## Perturbed free induction decay at negative pump–probe delay

### Premises and conventions

A single InGaAs quantum dot is modelled as a two-level system with ground state $|g\rangle$, exciton state $|e\rangle$, transition frequency $\omega_0$ and real transition dipole $\mu>0$. The following premises are used.

1. The dot is in $|g\rangle$ before each pulse pair.
2. The probe arrives at $t=0$ and the pump at $t=\tau>0$. The delay $T$ is the probe arrival time minus the pump arrival time, so $T=-\tau$ and $|T|=\tau$.
3. Both pulses have carrier frequency $\omega_0$. They are treated in the rotating-wave approximation, and their envelopes are then taken to zero duration at fixed pulse area.
4. Between and after the pulses the coherence decays exponentially at the rate $\gamma=1/T_2$.
5. The probe is weak, so its response is kept to first order in its pulse area $\theta_1$. The pump area $\theta_2$ is arbitrary.
6. The pump phase $\varphi_2$ is averaged uniformly over $2\pi$ relative to the probe phase $\varphi_1$.
7. The detector resolves the spectrum of the transmitted probe together with the field radiated by the dot. Pump light is blocked, and the spectral resolution is perfect.

Fourier transforms are $F(\omega)=\int F(t)e^{i\omega t}\,dt$, and the detuning is $d=\omega-\omega_0$. Pulse $j$ has the field $\mathcal E_j(t)\cos(\omega_0t-\varphi_j)$ and the area $\theta_j=(\mu/\hbar)\int\mathcal E_j\,dt$.

### Action of one short pulse

In the frame rotating at $\omega_0$, the interaction $-\mu E$ becomes

$$
H_j=-\frac{\mu\mathcal E_j(t)}{2}K_j,\qquad
K_j=e^{i\varphi_j}|e\rangle\langle g|+e^{-i\varphi_j}|g\rangle\langle e| .
$$

The operator $K_j$ is constant during the pulse, so $H_j$ commutes with itself at different times. The evolution operator is therefore $U_j=\exp(i\theta_jK_j/2)$. Since $K_j^2=1$, the even powers of the exponential series sum to a cosine and the odd powers to a sine:

$$
U_j=\cos\frac{\theta_j}{2}+iK_j\sin\frac{\theta_j}{2}.
$$

Let $\rho$ be the density matrix in the rotating frame just before the pulse. The element $\rho'_{eg}=\langle e|U_j\rho U_j^\dagger|g\rangle$ just after it has four terms:

$$
\begin{aligned}
\rho'_{eg}={}&\cos^2\frac{\theta_j}{2}\,\rho_{eg}
+\sin^2\frac{\theta_j}{2}\,e^{2i\varphi_j}\rho_{ge}\\
&+\frac{i}{2}\sin\theta_j\,e^{i\varphi_j}(\rho_{gg}-\rho_{ee}).
\end{aligned}
$$

The last line combines the two population terms by $2\sin(\theta_j/2)\cos(\theta_j/2)=\sin\theta_j$.

### Coherence before and after the pump

The probe acts on $\rho_{gg}=1$. To first order in $\theta_1$ it creates the coherence

$$
\rho_{eg}(t)=\frac{i\theta_1}{2}e^{i\varphi_1}e^{-\gamma t},\qquad 0<t<\tau .
$$

The excited population is $\sin^2(\theta_1/2)$, which is of second order in $\theta_1$. Hence $\rho_{gg}-\rho_{ee}=1$ to first order when the pump arrives.

Applying the pulse map at $t=\tau$ gives three contributions with different dependences on the pump phase. The term containing $\rho_{ge}$ carries $e^{2i\varphi_2}$, and the population term carries $e^{i\varphi_2}$. Both average to zero. The first term does not depend on $\varphi_2$ and survives:

$$
\langle\rho_{eg}(t)\rangle=
\cos^2\frac{\theta_2}{2}\;\frac{i\theta_1}{2}e^{i\varphi_1}e^{-\gamma t},
\qquad t>\tau .
$$

Relative to the evolution without a pump, the averaged coherence changes after $\tau$ by the factor $\cos^2(\theta_2/2)$. The removed fraction is

$$
b=1-\cos^2\frac{\theta_2}{2}=\sin^2\frac{\theta_2}{2}.
$$

No pulse follows the pump, so population relaxation after $\tau$ does not feed back into the coherence.

### From coherence to the detected spectrum

The positive-frequency dipole is $p(t)=\mu\rho_{eg}(t)e^{-i\omega_0t}$. In the collected transmitted mode its field is taken as $E_s(\omega)=i\kappa p(\omega)$, with $\kappa>0$ constant over the spectrum considered. The positive-frequency probe spectrum is

$$
E_1(\omega)=\frac{\hbar\theta_1}{2\mu}e^{i\varphi_1},
$$

which is flat because the probe has zero duration.

Let $S_{12}$, $S_1$ and $S_2$ be the phase-averaged spectra with both pulses, with the probe alone and with the pump alone. The differential spectrum is defined as

$$
\Delta S=S_{12}-S_1-S_2 .
$$

With both pulses present,

$$
S_{12}=|E_1|^2+E_1^*\langle E_s\rangle+E_1\langle E_s\rangle^*+\langle|E_s|^2\rangle .
$$

The last term is quadratic in $\kappa$. Its part independent of $\theta_1$ is $S_2$ and cancels in $\Delta S$. Its part linear in $\theta_1$ contains odd multiples of $\varphi_2$ and averages to zero. What remains is of order $\kappa^2\theta_1^2$. Division by $S_0=|E_1|^2$, which is proportional to $\theta_1^2$, leaves a term of order $\kappa^2$. The signal is kept to first order in $\kappa$, so this term is dropped, as is the corresponding term in $S_1$.

For the probe alone, the ratio of radiated to incident field is

$$
\frac{E_s}{E_1}=-\eta\int_0^\infty e^{(id-\gamma)t}\,dt
=-\frac{\eta}{\gamma-id},\qquad \eta=\frac{\kappa\mu^2}{\hbar}.
$$

The minus sign is the product of the factor $i$ in the radiated field and the factor $i$ in the coherence. To first order in $\eta$,

$$
\frac{S_1}{S_0}=1-\frac{2\eta\gamma}{\gamma^2+d^2}.
$$

This is an absorption line with line-centre depth $\alpha_0=2\eta/\gamma=2\eta T_2$.

### The differential signal

The spectrometer transforms the whole emitted field, including its part after $\tau$. A later pump can therefore change the spectrum of an earlier probe. The pump removes the fraction $b$ of the coherence from $\tau$ onward, so

$$
\frac{\Delta S}{S_0}=2\eta b\,\mathrm{Re}\int_\tau^\infty e^{(id-\gamma)t}\,dt .
$$

The upper limit contributes nothing because $\gamma>0$. The lower limit gives

$$
\int_\tau^\infty e^{(id-\gamma)t}\,dt
=\frac{e^{-\gamma\tau}e^{id\tau}}{\gamma-id}
=e^{-\gamma\tau}\,
\frac{(\gamma+id)(\cos d\tau+i\sin d\tau)}{\gamma^2+d^2}.
$$

The real part of the numerator is $\gamma\cos d\tau-d\sin d\tau$. With $\tau=|T|$ the result is

$$
\boxed{\frac{\Delta S}{S_0}
=2\eta\sin^2\frac{\theta_2}{2}\;e^{-|T|/T_2}\,
\frac{\gamma\cos(d|T|)-d\sin(d|T|)}{\gamma^2+d^2}},
\qquad T<0 .
$$

A positive value means that the pump increases the transmitted probe spectrum at that frequency.

### Rise towards zero delay

At line centre the result becomes

$$
\left.\frac{\Delta S}{S_0}\right|_{d=0}
=\alpha_0\sin^2\frac{\theta_2}{2}\;e^{T/T_2},\qquad T<0 .
$$

As $T$ increases towards zero, this signal rises exponentially with time constant $T_2$. Two line-centre signals $s_a$ and $s_b$, measured at $|T|=\tau_a$ and $\tau_b$ with the same pump area, determine this time constant:

$$
T_2=\frac{\tau_b-\tau_a}{\ln(s_a/s_b)} .
$$

### Fringes

Set $\gamma=\sqrt{\gamma^2+d^2}\cos\chi$ and $d=\sqrt{\gamma^2+d^2}\sin\chi$, so that $\chi=\arctan(dT_2)$. The addition theorem for the cosine gives

$$
\frac{\gamma\cos d\tau-d\sin d\tau}{\gamma^2+d^2}
=\frac{\cos\Phi(d)}{\sqrt{\gamma^2+d^2}},\qquad
\Phi(d)=d\tau+\arctan(dT_2).
$$

The phase increases with detuning, since

$$
\frac{d\Phi}{d(d)}=\tau+\frac{\gamma}{\gamma^2+d^2}>0 .
$$

The zeros at positive detuning, $d_0<d_1<\cdots$, therefore satisfy

$$
d_n\tau+\arctan(d_nT_2)=\left(n+\frac{1}{2}\right)\pi,\qquad n\ge 0\ \text{an integer}.
$$

The signal is even in $d$, so the negative zeros mirror the positive ones. Subtracting the conditions for $n$ and $n+2$ gives the width of one full oscillation:

$$
d_{n+2}-d_n=\frac{2\pi-\left[\arctan(d_{n+2}T_2)-\arctan(d_nT_2)\right]}{\tau}.
$$

The bracket is positive, so this width is smaller than $2\pi/\tau$. As $n\to\infty$ both arctangents tend to $\pi/2$, the bracket vanishes, and the width tends to $2\pi/|T|$ in angular frequency. On an energy axis this limiting period is $h/|T|$.

### Vanishing spectral area

Let $J(W)$ be the integral of the line-shape factor, including $e^{-\gamma\tau}$, over $-W<d<W$. Its time-domain form is absolutely integrable over this finite window and all $t>\tau$, so the order of integration may be exchanged:

$$
J(W)=\int_\tau^\infty e^{-\gamma t}\left[\int_{-W}^{W}\cos(dt)\,dd\right]dt
=2\int_\tau^\infty g(t)\sin(Wt)\,dt,\qquad g(t)=\frac{e^{-\gamma t}}{t}.
$$

Integration by parts yields

$$
J(W)=\frac{2}{W}\left[g(\tau)\cos(W\tau)+\int_\tau^\infty g'(t)\cos(Wt)\,dt\right].
$$

The function $g$ is positive and decreases to zero, so $\int_\tau^\infty|g'|\,dt=g(\tau)$. It follows that

$$
|J(W)|\le\frac{4e^{-\gamma\tau}}{W\tau}\;\longrightarrow\;0
\qquad (W\to\infty,\ \tau>0).
$$

The positive and negative parts of the differential spectrum thus cancel over the full frequency axis. The condition $\tau>0$ is essential: with $\tau=0$ in the line-shape factor, the window integral is $2\arctan(W/\gamma)$, which tends to $\pi$.

### Numerical illustration: a model InGaAs quantum dot

The model dot has an assumed dephasing time $T_2=$ 100 ps and an assumed line-centre absorption depth $\alpha_0=$ 0.01. The pump arrives 50 ps after the probe and has the area $\theta_2=$ 0.6 $\pi$. It removes the fraction $b=$ 0.655 of the averaged coherence.

At line centre the result gives

$$
\frac{\Delta S}{S_0}=\alpha_0\,b\,e^{-|T|/T_2},
$$

which evaluates to 0.00397. The zero conditions and the minimum between the first two zeros give the following positive-detuning features.

| Feature | $\hbar d$ (µeV) | $\Delta S/S_0$ |
|---|---:|---:|
| Line centre | 0 | 0.00397 |
| First zero, $d_0$ | 8.60 | 0 |
| First minimum | 18.9 | −0.00116 |
| Second zero, $d_1$ | 43.3 | 0 |
| Third zero, $d_2$ | 83.7 | 0 |

The first full oscillation, from $d_0$ to $d_2$, spans 75.1 µeV. The limiting period $h/|T|$ is 82.7 µeV, so the first oscillation is narrower, as the phase formula requires.

If the pump instead arrives 100 ps after the probe, the line-centre signal falls to 0.00241 and the limiting period to 41.4 µeV. Inserting the two line-centre signals into the formula for $T_2$ returns 100 ps, the assumed dephasing time of the model.

The fringes lie closer together at the longer delay, and the signal at line centre is lower, as the plot of $\Delta S/S_0$ against detuning shows for $|T|=$ 50 ps and 100 ps. Both curves have $T_2=$ 100 ps, $\alpha_0=$ 0.01 and $\theta_2=$ 0.6 $\pi$. Only $d\ge 0$ is drawn, because the signal is even in $d$.

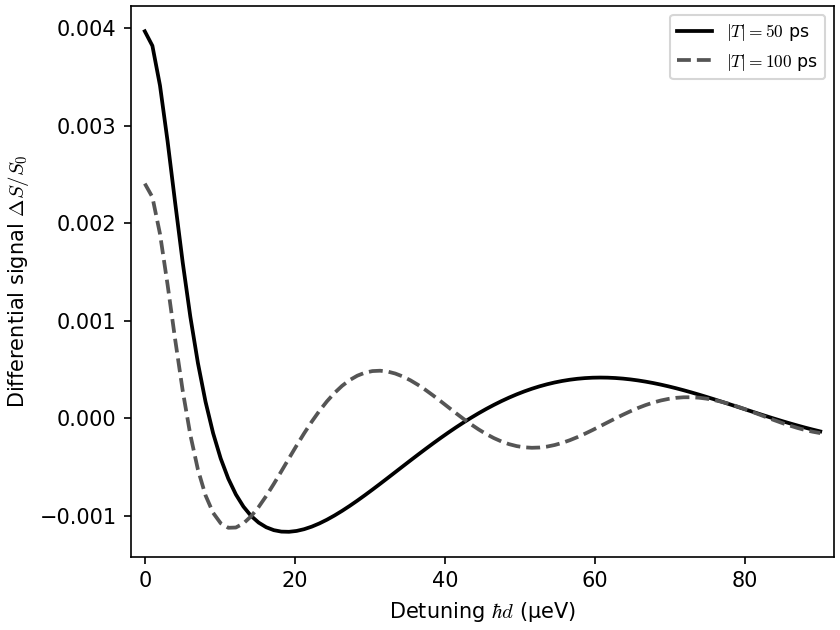

